\section{Quadrature edge correction of an ideal thin conducting mask}

A perfectly conducting sheet of zero thickness occupies $z=0$, $x<0$; the half-plane $x>0$ is open, and the medium on both sides is vacuum. The edge is the $y$ axis. A plane wave of unit amplitude, $e^{ikz}$ with $k=2\pi/\lambda$, arrives from $z<0$. The time factor is $e^{-i\omega t}$. Let $u$ be $E_y$ when the electric field lies along the edge (case E) and $H_y$ when the magnetic field does (case H), each divided by its incident amplitude. On the metal $u=0$ in case E and $\partial_z u=0$ in case H.

The spectrum just behind the mask is
\begin{equation}
A(\alpha)=\int_{-\infty}^{\infty}u(x,0^+)\,e^{-i\alpha x}\,dx ,\qquad \alpha=k\sin\theta ,
\end{equation}
where $\theta$ is the diffraction angle, positive towards the opening. The Kirchhoff step, $u=1$ in the opening and $u=0$ behind the metal, has the spectrum $S(\alpha)=1/(i\alpha)$, with $\alpha$ approaching the real axis from below. A step whose edge lies at $x=a$ has the spectrum $Se^{-i\alpha a}=S-a+O(\alpha)$. To first order, a displacement $a$ therefore adds a line source $-a\,\delta(x)$ at the edge. The result to be derived is
\begin{equation}
A_{E}=S-a_E+O(\alpha),\quad A_{H}=S-a_H+O(\alpha),\qquad a_E=-a_H=\frac{i}{2k}=\frac{i\lambda}{4\pi}.
\label{eq:result}
\end{equation}
The displacement is imaginary, so the line source is in quadrature with one produced by a real edge shift. With the time factor $e^{+i\omega t}$ both signs of $a$ reverse. At $\lambda=436$~nm the size is $\lambda/(4\pi)=34.7$~nm.

\subsection{First derivation: factorisation of the spectrum}

Give $k$ a small positive imaginary part, to be removed at the end. Behind the mask each spectral component varies as $e^{i\beta z}$, with $\beta=\sqrt{k-\alpha}\,\sqrt{k+\alpha}$. A subscript $-$ marks the transform of a function that vanishes for $x<0$; it is analytic for $\mathrm{Im}\,\alpha<0$. A subscript $+$ marks the transform of a function that vanishes for $x>0$; it is analytic for $\mathrm{Im}\,\alpha>-\mathrm{Im}\,k$. The two regions share a strip. The factor $\sqrt{k-\alpha}$ is analytic in the lower region and $\sqrt{k+\alpha}$ in the upper one.

\paragraph{Case E.} The current in the sheet radiates a scattered $E_y$ that is even in $z$. Its $z$ derivative is odd, and it is continuous in the opening, so it vanishes there. Hence $\partial_zu=ik$ for $x>0$. On the metal $u=0$, so $A_E$ is a lower function. Writing $iN_+$ for the transform of $\partial_zu$ on the dark face gives
\begin{equation}
\beta A_E=kS+N_+ .
\end{equation}
Divide by $\sqrt{k+\alpha}$ and remove the pole of $S$ at $\alpha=0$ from the upper side:
\begin{equation}
\sqrt{k-\alpha}\,A_E-\sqrt{k}\,S
=\frac{N_+}{\sqrt{k+\alpha}}+kS\left(\frac{1}{\sqrt{k+\alpha}}-\frac{1}{\sqrt{k}}\right).
\end{equation}
The left side is analytic in the lower region and the right side in the upper one, so together they define an entire function. Finite energy at the edge gives $u\sim x^{1/2}$ in the opening and $\partial_zu\sim|x|^{-1/2}$ on the metal. Thus $A_E\sim\alpha^{-3/2}$ and $N_+\sim\alpha^{-1/2}$ at large $|\alpha|$, and both sides tend to zero. By Liouville's theorem the entire function is zero, and
\begin{equation}
A_E=\frac{S}{\sqrt{1-\alpha/k}} .
\label{eq:AE}
\end{equation}

\paragraph{Case H.} The scattered $H_y$ is odd in $z$ and continuous in the opening, so it vanishes there and $u=1$ for $x>0$. Let $M_+$ be the transform of $u$ on the dark face. Since $\partial_zu=0$ on the metal, its full transform is a lower function $iL_-$. Then
\begin{equation}
A_H=S+M_+,\qquad \beta(S+M_+)=L_- .
\end{equation}
Division by $\sqrt{k-\alpha}$ and the same removal of the pole give
\begin{equation}
\sqrt{k+\alpha}\,M_+ +\left(\sqrt{k+\alpha}-\sqrt{k}\right)S=\frac{L_-}{\sqrt{k-\alpha}}-\sqrt{k}\,S .
\end{equation}
At the edge $u$ is bounded and $\partial_zu\sim x^{-1/2}$, so $M_+\sim\alpha^{-1}$ and $L_-\sim\alpha^{-1/2}$. Both sides again tend to zero and hence vanish. With $A_H=L_-/\beta$,
\begin{equation}
A_H=\frac{S}{\sqrt{1+\alpha/k}} .
\label{eq:AH}
\end{equation}

Now let $\mathrm{Im}\,k\to0$ and expand for $|\alpha|\ll k$. Since $\alpha S=-i$,
\begin{equation}
A_E=S-\frac{i}{2k}+O(\alpha),\qquad A_H=S+\frac{i}{2k}+O(\alpha),
\end{equation}
which is Eq.~\eqref{eq:result}. The average is
\begin{equation}
\tfrac12(A_E+A_H)=S\left[1+\frac{3\alpha^2}{8k^2}+O\!\left(\frac{\alpha^4}{k^4}\right)\right],
\end{equation}
so the line source cancels. When the incident wave is polarised at $45^\circ$ to the edge, the same holds for the component of the electric amplitude along the incident polarisation. In case H the normalised $E_x$ has the spectrum $\beta A_H/k=S\sqrt{1-\alpha/k}$. This component is then $\tfrac12 S[(1-\alpha/k)^{-1/2}+(1-\alpha/k)^{1/2}]=S[1+\alpha^2/(8k^2)+\dots]$, again without a first-order term.

The full ratios $A_E/S$ and $A_H/S$ and their average $\tfrac12(A_E+A_H)/S$ are compared with their first-order forms, $1+\alpha/(2k)$, $1-\alpha/(2k)$ and 1, as functions of $\sin\theta$ towards the opening; the ratios do not depend on the wavelength. Each full curve starts along its first-order line and then rises above it, in case E by more than in case H. The average leaves unity with zero slope, since the line source cancels, but it too departs from unity at larger angles.

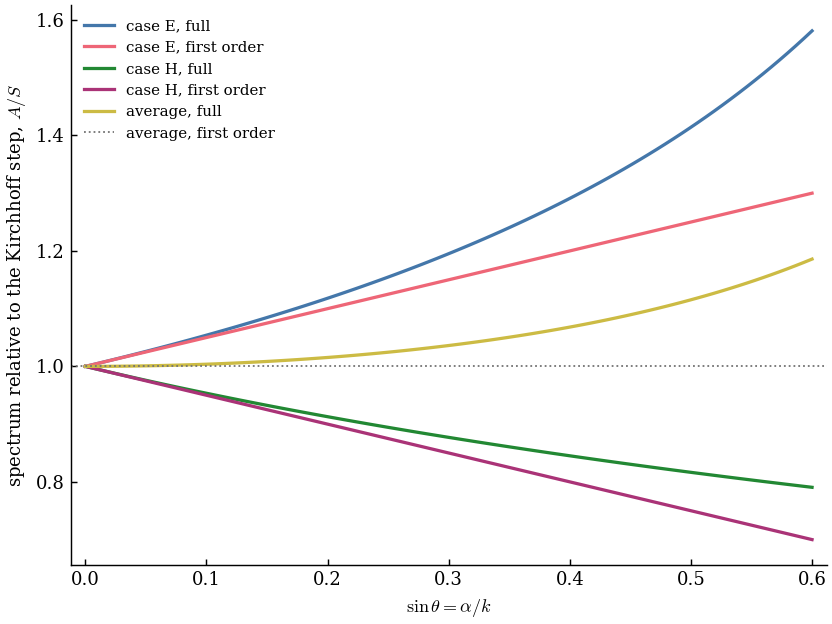

For the direction $\sin\theta=0.1$, Eqs.~\eqref{eq:AE} and \eqref{eq:AH} compare with the first-order result as follows.

\begin{center}
\begin{tabular}{lcc}
Amplitude & Full $A/S$ & First order \\
\hline
Case E & 1.0541 & 1.0500 \\
Case H & 0.9535 & 0.9500 \\
Average & 1.0038 & 1
\end{tabular}
\end{center}

\subsection{Second derivation: Sommerfeld's field near the shadow boundary}

Use polar coordinates about the edge, with $\varphi$ running from $0$ on the illuminated face to $2\pi$ on the dark face: $x=-r\cos\varphi$, $z=-r\sin\varphi$. The incident wave is $e^{-ikr\cos(\varphi-\pi/2)}$. Try
\begin{equation}
G(\psi)=e^{-ikr\cos\psi}F(w),\qquad w=\sqrt{2kr}\,\cos\frac{\psi}{2}.
\end{equation}
The function $w$ is harmonic, $|\nabla w|^2=k/(2r)$, and $\nabla(r\cos\psi)\cdot\nabla w=w/(2r)$. Therefore
\begin{equation}
(\nabla^2+k^2)G=\frac{k}{2r}\,e^{-ikr\cos\psi}\left(F''-2iwF'\right),
\end{equation}
which vanishes for
\begin{equation}
F(w)=\frac{e^{-i\pi/4}}{\sqrt{\pi}}\int_{-\infty}^{w}e^{i\tau^2}\,d\tau ,\qquad F(\infty)=1 .
\end{equation}
$G$ is symmetric about $\psi=0$ and about $\psi=2\pi$. Hence
\begin{equation}
u_{E,H}=G\!\left(\varphi-\tfrac{\pi}{2}\right)\mp G\!\left(\varphi+\tfrac{\pi}{2}\right)
\end{equation}
satisfies $u=0$ (upper sign, case E) or $\partial_\varphi u=0$ (lower sign, case H) on both faces. It contains the incident wave, its reflection with coefficient $\mp1$, and outgoing edge waves. It is bounded at the edge, with a gradient of order $r^{-1/2}$, so it is the required solution.

Behind the mask $\varphi=3\pi/2-\theta$, and the two terms become
\begin{equation}
G_1=e^{ikz}F\!\left(\sqrt{2kr}\,\sin\tfrac{\theta}{2}\right),\qquad
G_2=e^{-ikz}F\!\left(-\sqrt{2kr}\,\cos\tfrac{\theta}{2}\right).
\end{equation}
Let $kz\to\infty$ with $\xi=x\sqrt{k/(2z)}$ fixed; then $\theta\to0$. The argument of $F$ in $G_1$ has the square $k(r-z)=\xi^2+O(1/kz)$, so
\begin{equation}
G_1=e^{ikz}\left[F(\xi)+O(1/kz)\right].
\end{equation}
The leading term is the Fresnel diffraction integral of the Kirchhoff step,
\begin{equation}
e^{ikz}\sqrt{\frac{k}{2\pi z}}\,e^{-i\pi/4}\int_0^\infty e^{ik(x-x')^2/(2z)}\,dx'=e^{ikz}F(\xi).
\end{equation}
In $G_2$ the argument is large and negative. Integration by parts gives $F(w)\simeq e^{-i\pi/4}e^{iw^2}/(2i\sqrt{\pi}\,w)$, and $w^2=k(r+z)$, so
\begin{equation}
G_2=\frac{e^{i\pi/4}}{2\sqrt{2\pi kz}}\,e^{ikz+i\xi^2}\left[1+O(1/kz)\right].
\end{equation}
This is a cylindrical wave from the edge, of order $(kz)^{-1/2}$. It is larger than the terms dropped from $G_1$ by a factor of order $(kz)^{1/2}$.

A Kirchhoff step with its edge at $a$ gives, to first order in $a$,
\begin{equation}
e^{ikz}F\!\left(\xi-a\sqrt{\tfrac{k}{2z}}\right)
=e^{ikz}F(\xi)-a\sqrt{\frac{k}{2\pi z}}\;e^{-i\pi/4}\,e^{ikz+i\xi^2}.
\end{equation}
Its second term has the same dependence on $x$ and $z$ as $\mp G_2$. Equating the coefficients,
\begin{equation}
a\sqrt{\frac{k}{2\pi z}}\,e^{-i\pi/4}=\pm\frac{e^{i\pi/4}}{2\sqrt{2\pi kz}}
\quad\Longrightarrow\quad a=\pm\frac{i}{2k}=\pm\frac{i\lambda}{4\pi},
\end{equation}
with the upper sign for case E. This is Eq.~\eqref{eq:result} again. The average $\tfrac12(u_E+u_H)=G_1$ does not contain $G_2$, so the edge displacement cancels at this order.

\subsection{What each route assumes}

Both routes assume a perfectly conducting sheet of zero thickness, a single straight and infinitely long edge, vacuum on both sides, and a monochromatic plane wave at normal incidence. Both also require finite field energy near the edge and outgoing scattered waves.

The first route uses the parity of the scattered field in $z$, which rests on the zero thickness and on equal media on the two sides. It takes the edge exponents as the form of the finite-energy condition, and it reaches real $k$ as the limit of a slightly absorbing medium. Its small parameter is $|\alpha|/k=|\sin\theta|$; no condition on the distance $z$ enters.

The second route does not use parity or analytic continuation in $\alpha$. It relies on the uniqueness theorem for the half-plane problem to identify the constructed function with the physical field. Its expansion requires $kz\gg1$ at fixed $\xi$, and it represents the Kirchhoff step by its Fresnel integral.